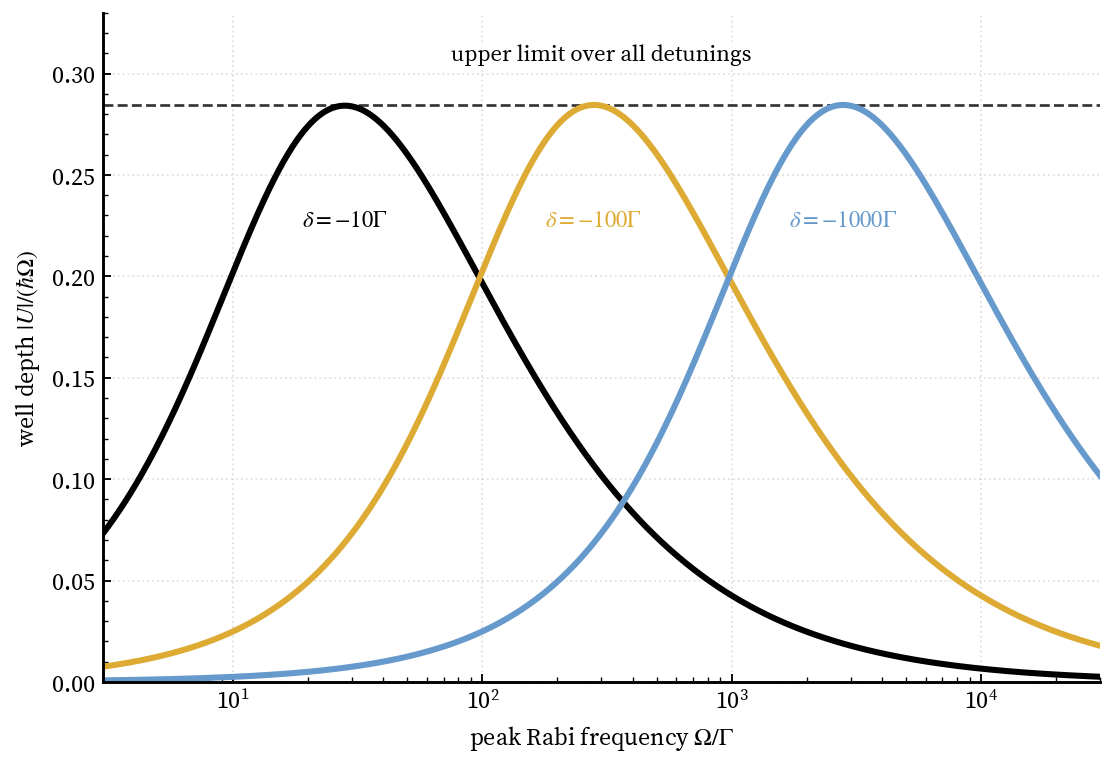

For a two-level atom at rest in red-detuned light, the steady-state mean dipole force has the potential $U=(\hbar\delta/2)\ln(1+s)$. Here $s\simeq\Omega^2/(2\delta^2)$ for $|\delta|\gg\Gamma$, with $\delta$ the detuning, $\Omega$ the peak Rabi frequency and $\Gamma$ the decay rate. Since the ordinate is $|U|/(\hbar\Omega)$, a vertical line compares well depths at equal field strength. Follow the uppermost curve from left to right: each detuning has its own range of $\Omega$ in which it gives the deepest of the three wells, and the lead changes hands at two crossings.

At the crossing of black and yellow, near $\Omega=100\Gamma$, depth cannot decide between the two detunings, but scattering can. The rate is $(\Gamma/2)\,s/(1+s)$. For black $s\approx50$, so the atom scatters at 98% of the maximum rate; for yellow $s\approx0.5$, which gives 33%. The larger detuning supplies the same depth for a third of the scattering. The crossing of yellow and blue repeats this result one decade higher.

Even the best depth is costly. Each maximum lies at $\Omega\approx2.8|\delta|$, where $s\approx3.9$ and the atom scatters at 80% of the maximum rate. A detuning chosen for depth alone therefore puts the atom deep in saturation.